\section*{Phonon-assisted absorption edge of silicon}

\textbf{Problem.} An indirect semiconductor has the gap $E_g$ and one participating phonon branch of energy $E_p$. Show that at the photon energy $h\nu$ and temperature $T$ its absorption coefficient is
\begin{equation}
\alpha=A\left[\frac{(h\nu-E_g+E_p)^2}{e^{E_p/k_BT}-1}+\frac{(h\nu-E_g-E_p)^2}{1-e^{-E_p/k_BT}}\right],
\label{eq:target}
\end{equation}
where each term is zero below its own threshold. Apply the result to a cooled silicon CCD.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Energies are measured from the top of the valence band, which lies at $\mathbf k=0$. The conduction band has $g$ equivalent minima at $\mathbf k_j\neq 0$. Both bands are parabolic:
\begin{equation}
E_v(\mathbf k)=-\frac{\hbar^2k^2}{2m_v},\qquad
E_c(\mathbf k')=E_g+\sum_{i=1}^{3}\frac{\hbar^2(\mathbf k'-\mathbf k_j)_i^2}{2m_i}.
\end{equation}
\item The valence band is full and the conduction band is empty. The Coulomb attraction between electron and hole is left out.
\item The phonons are in thermal equilibrium, and $E_p$ is the same for all phonon wavevectors that take part.
\item The light is a linearly polarised plane wave of angular frequency $\omega=2\pi\nu$ in a medium of real refractive index $n_r$. Its wavevector is set to zero. The photon energy lies below the direct gap, and no energy denominator in the transition amplitude vanishes.
\item The squared transition strength $C$, defined in part (a), and the product $n_r\omega$ in the prefactor are replaced by constants. $C$ has the same value for phonon absorption and phonon emission.
\end{enumerate}
The absorption coefficient is defined by $dI/dz=-\alpha I$, with $I$ the intensity. The upper sign and the index $+$ denote phonon absorption; the lower sign and the index $-$ denote phonon emission.

\subsection*{(a) Transition rate of one pair of states \quad [5 marks]}

Let the vector potential be $\mathbf A=A_0\hat{\mathbf e}\cos\omega t$. For an electron of charge $-e$ and free mass $m_0$, the coupling linear in the field is $(e/m_0)\mathbf A\cdot\mathbf p$. Its photon-absorbing part is $A_0L\,e^{-i\omega t}$ with $L=(e/2m_0)\,\hat{\mathbf e}\cdot\mathbf p$. The term in $\mathbf A^2$ is uniform in space and causes no transition.

$L$ conserves the electron wavevector, so the phonon must supply the change from $\mathbf k$ near zero to $\mathbf k'$ near $\mathbf k_j$. In a crystal of volume $V$ the electron--phonon coupling is
\begin{equation}
H_{ep}=\frac{1}{\sqrt V}\sum_{\mathbf q}\left(G_{\mathbf q}b_{\mathbf q}+G_{\mathbf q}^{\dagger}b_{\mathbf q}^{\dagger}\right),
\end{equation}
where $b_{\mathbf q}$ removes a phonon and $G_{\mathbf q}$ raises the electron wavevector by $\mathbf q$. Up to a reciprocal lattice vector, absorption needs $\mathbf q=\mathbf k'-\mathbf k$ and emission needs $\mathbf q=\mathbf k-\mathbf k'$. Every pair $(\mathbf k,\mathbf k')$ therefore has a phonon that connects it.

The transition takes one action of $L$ and one of $H_{ep}$, in either order. With $G_+=G_{\mathbf q}$ and $G_-=G_{\mathbf q}^{\dagger}$, second-order perturbation theory gives the electronic amplitude
\begin{equation}
t_\pm=\sum_m\left[
\frac{\langle c\mathbf k'|G_\pm|m\mathbf k\rangle\langle m\mathbf k|L|v\mathbf k\rangle}{E_v(\mathbf k)+\hbar\omega-E_m(\mathbf k)}
+\frac{\langle c\mathbf k'|L|m\mathbf k'\rangle\langle m\mathbf k'|G_\pm|v\mathbf k\rangle}{E_v(\mathbf k)\pm E_p-E_m(\mathbf k')}\right].
\end{equation}
The complete amplitude is $A_0t_\pm/\sqrt V$ times the phonon matrix element. For a mode holding $n$ phonons, the square of that element is $n$ for absorption and $n+1$ for emission.

These factors are averaged over the thermal distribution. With $x=E_p/k_BT$ and $Z=\sum_{n\ge0}e^{-nx}=1/(1-e^{-x})$,
\begin{equation}
N\equiv\langle n\rangle=-\frac{d\ln Z}{dx}=\frac{1}{e^{x}-1},\qquad
N+1=\frac{1}{1-e^{-x}}.
\label{eq:bose}
\end{equation}
Write $N_+=N$ and $N_-=N+1$. By premise 5, $|t_\pm|^2$ is replaced by its mean $C$ over the $g$ minima. Fermi's golden rule then gives the rate
\begin{equation}
w_\pm=\frac{2\pi}{\hbar}\,\frac{A_0^2C}{V}\,N_\pm\,
\delta\!\left(E_c(\mathbf k')-E_v(\mathbf k)-\hbar\omega\mp E_p\right).
\label{eq:rate}
\end{equation}

\subsection*{(b) Densities of states \quad [3 marks]}

Let $\varepsilon_h=-E_v(\mathbf k)$ and $\varepsilon_e=E_c(\mathbf k')-E_g$ be the kinetic energies of hole and electron. For one spin direction, the number of valence states per volume with kinetic energy below $\varepsilon_h$ is
\begin{equation}
\frac{1}{(2\pi)^3}\,\frac{4\pi k^3}{3}=\frac{k^3}{6\pi^2},\qquad k=\frac{\sqrt{2m_v\varepsilon_h}}{\hbar}.
\end{equation}
Differentiation with respect to $\varepsilon_h$ gives
\begin{equation}
\rho_v(\varepsilon_h)=\frac{1}{4\pi^2}\left(\frac{2m_v}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon_h}.
\end{equation}
For a conduction minimum, put $m_c=(m_1m_2m_3)^{1/3}$ and $\kappa_i=(\mathbf k'-\mathbf k_j)_i\sqrt{m_c/m_i}$. The energy becomes $\varepsilon_e=\hbar^2\kappa^2/2m_c$, and the volume element is unchanged because $\prod_i\sqrt{m_i/m_c}=1$. The same count, summed over $g$ minima, gives
\begin{equation}
\rho_c(\varepsilon_e)=\frac{g}{4\pi^2}\left(\frac{2m_c}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon_e}.
\end{equation}

\subsection*{(c) Sum over all pairs of states \quad [4 marks]}

The transition conserves spin, so the two spin directions contribute a factor 2. The rate per volume is $R_\pm=(2/V)\sum_{\mathbf k,\mathbf k'}w_\pm$. Each wavevector sum becomes $V$ times an energy integral, and the powers of $V$ cancel:
\begin{equation}
R_\pm=\frac{4\pi}{\hbar}A_0^2C\,N_\pm\int_0^\infty\! d\varepsilon_h\int_0^\infty\! d\varepsilon_e\;
\rho_v(\varepsilon_h)\rho_c(\varepsilon_e)\,\delta(\varepsilon_e+\varepsilon_h-\Delta_\pm),
\label{eq:sum}
\end{equation}
with the energy left for the pair
\begin{equation}
\Delta_\pm=h\nu-E_g\pm E_p .
\end{equation}
Both kinetic energies are non-negative. For $\Delta_\pm<0$ the delta function has no zero in the region of integration and the rate vanishes. This is the threshold condition of each term.

For $\Delta_\pm>0$ the delta function sets $\varepsilon_e=\Delta_\pm-\varepsilon_h$. The remaining integral is evaluated with $\varepsilon_h=\Delta\sin^2\theta$:
\begin{align}
J(\Delta)&=\int_0^{\Delta}\sqrt{\varepsilon_h(\Delta-\varepsilon_h)}\,d\varepsilon_h
=2\Delta^2\int_0^{\pi/2}\sin^2\theta\cos^2\theta\,d\theta\nonumber\\
&=\frac{\Delta^2}{2}\int_0^{\pi/2}\sin^2 2\theta\,d\theta=\frac{\pi}{8}\Delta^2 .
\label{eq:J}
\end{align}
The quadratic edge thus comes from the free division of $\Delta$ between electron and hole. Inserting the densities of states gives
\begin{equation}
R_\pm=\frac{4\pi}{\hbar}A_0^2C\,N_\pm\,\frac{g}{16\pi^4}\,\frac{8(m_vm_c)^{3/2}}{\hbar^6}\,\frac{\pi}{8}\Delta_\pm^2 .
\label{eq:R}
\end{equation}

\subsection*{(d) Absorption coefficient \quad [4 marks]}

The electric field $-\partial\mathbf A/\partial t$ has the amplitude $\omega A_0$. The time average of $\sin^2\omega t$ is $1/2$, so the intensity is
\begin{equation}
I=\tfrac12 n_r\varepsilon_0c\,\omega^2A_0^2 .
\end{equation}
Each transition removes one photon of energy $\hbar\omega$. The reverse transitions are absent because the conduction band is empty. Energy balance in a thin slice gives $\alpha I=\hbar\omega(R_++R_-)$, and with \eqref{eq:R}
\begin{equation}
\alpha=A\left[N\Delta_+^2+(N+1)\Delta_-^2\right],\qquad
A=\frac{g\,C\,(m_vm_c)^{3/2}}{2\pi^2n_r\varepsilon_0c\,\omega\,\hbar^6}.
\label{eq:A}
\end{equation}
The field amplitude $A_0$ has cancelled. By premise 5, $A$ is a constant. Substituting \eqref{eq:bose} and the definitions of $\Delta_\pm$ yields \eqref{eq:target}. The first term is present for $h\nu>E_g-E_p$ and the second for $h\nu>E_g+E_p$. $\blacksquare$

\subsection*{(e) Reading the gap and the phonon energy from the edge \quad [2 marks]}

Between the two thresholds the phonon-emission term is zero, so
\begin{equation}
\sqrt{\alpha}=\sqrt{AN}\,(h\nu-E_g+E_p).
\end{equation}
This straight line meets zero at $h\nu_1=E_g-E_p$. Above the upper threshold, subtract the continued first term $\alpha_+=AN\Delta_+^2$. Then
\begin{equation}
\sqrt{\alpha-\alpha_+}=\sqrt{A(N+1)}\,(h\nu-E_g-E_p),
\end{equation}
which meets zero at $h\nu_2=E_g+E_p$. Hence $E_g=(h\nu_1+h\nu_2)/2$ and $E_p=(h\nu_2-h\nu_1)/2$. The ratio of the second slope to the first is $\sqrt{(N+1)/N}=e^{E_p/2k_BT}$.

\subsection*{(f) Numerical illustration: cooled silicon CCD \quad [4 marks]}

A CCD at 170 K receives light of vacuum wavelength 1000 nm in a silicon layer 0.2 mm thick. Its absorption is compared with that at 300 K.

The gap at 300 K is 1.12 eV (compiled value, Wing 2021). The model assumes a gap increase of 0.025 eV on cooling to 170 K, a phonon energy $E_p=0.06$ eV, and a prefactor $A=8000\ \mathrm{cm^{-1}\,eV^{-2}}$, with $E_p$ and $A$ the same at both temperatures. The absorption coefficients below are therefore results of this model.

The photon energy is $h\nu=hc/\lambda=1.2398$ eV. It lies below the direct gap of 3.35 eV (compiled value, Tiago 2004) and above both thresholds at either temperature. Equation \eqref{eq:target} gives:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & 170 K & 300 K\\
\hline
$E_g$ (eV) & 1.145 & 1.120\\
$\Delta_+$ (eV) & 0.1548 & 0.1798\\
$\Delta_-$ (eV) & 0.0348 & 0.0598\\
$N$ & 0.0169 & 0.1089\\
Phonon-absorption term (cm$^{-1}$) & 3.25 & 28.2\\
Phonon-emission term (cm$^{-1}$) & 9.88 & 31.8\\
$\alpha$ (cm$^{-1}$) & 13.1 & 59.9\\
\hline
\end{tabular}
\end{center}

At 170 K phonon emission supplies the larger part of $\alpha$. The ratio
\begin{equation}
\frac{\alpha(170\ \mathrm K)}{\alpha(300\ \mathrm K)}=0.219
\end{equation}
does not depend on the assumed $A$, which cancels.

The square root of the absorption coefficient, $\sqrt{\alpha}$, is plotted against the photon energy at 170 K and 300 K, with the gaps of the table and with $E_p=0.06$ eV and $A=8000\ \mathrm{cm^{-1}\,eV^{-2}}$ held fixed. Each curve leaves zero as a straight line at $E_g-E_p$ and bends upward above $E_g+E_p$, which is 1.205 eV at 170 K and 1.180 eV at 300 K. Cooling moves both thresholds to higher energy and flattens the first line, so the cooled silicon absorbs less at the marked photon energy.

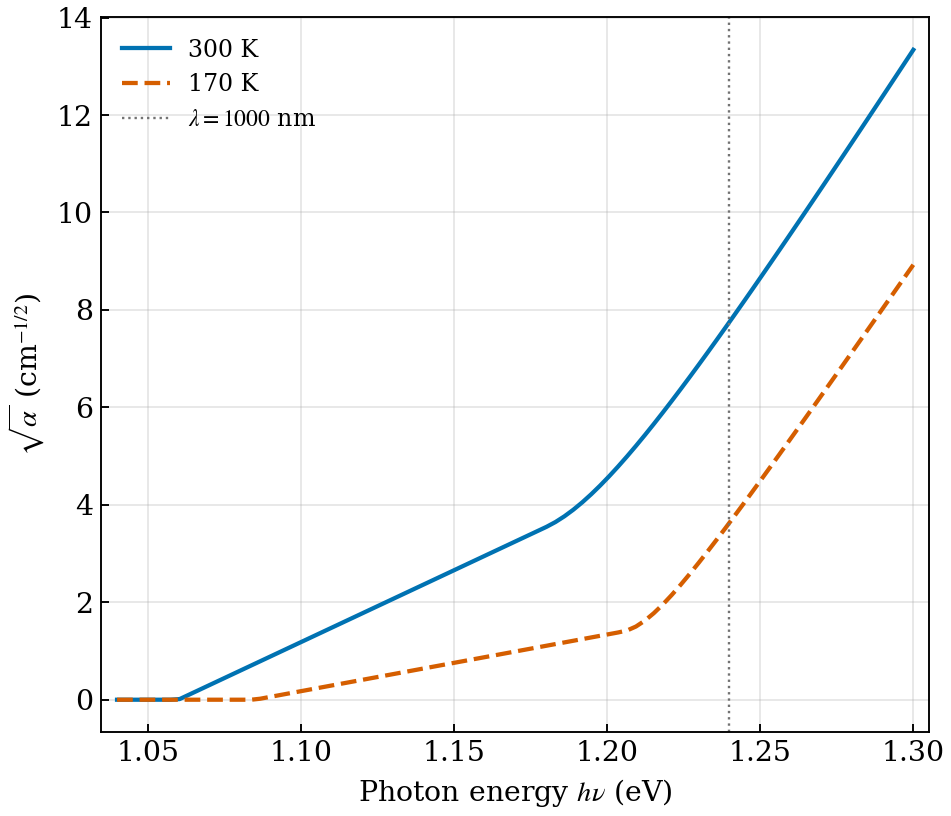

Integrating $dI/dz=-\alpha I$ over the thickness $d$ gives the fraction of the entering light absorbed in one pass, $1-e^{-\alpha d}$. It is 0.231 at 170 K and 0.698 at 300 K. Since each absorbed photon creates one electron--hole pair, these fractions are also the numbers of pairs generated per entering photon in a single pass.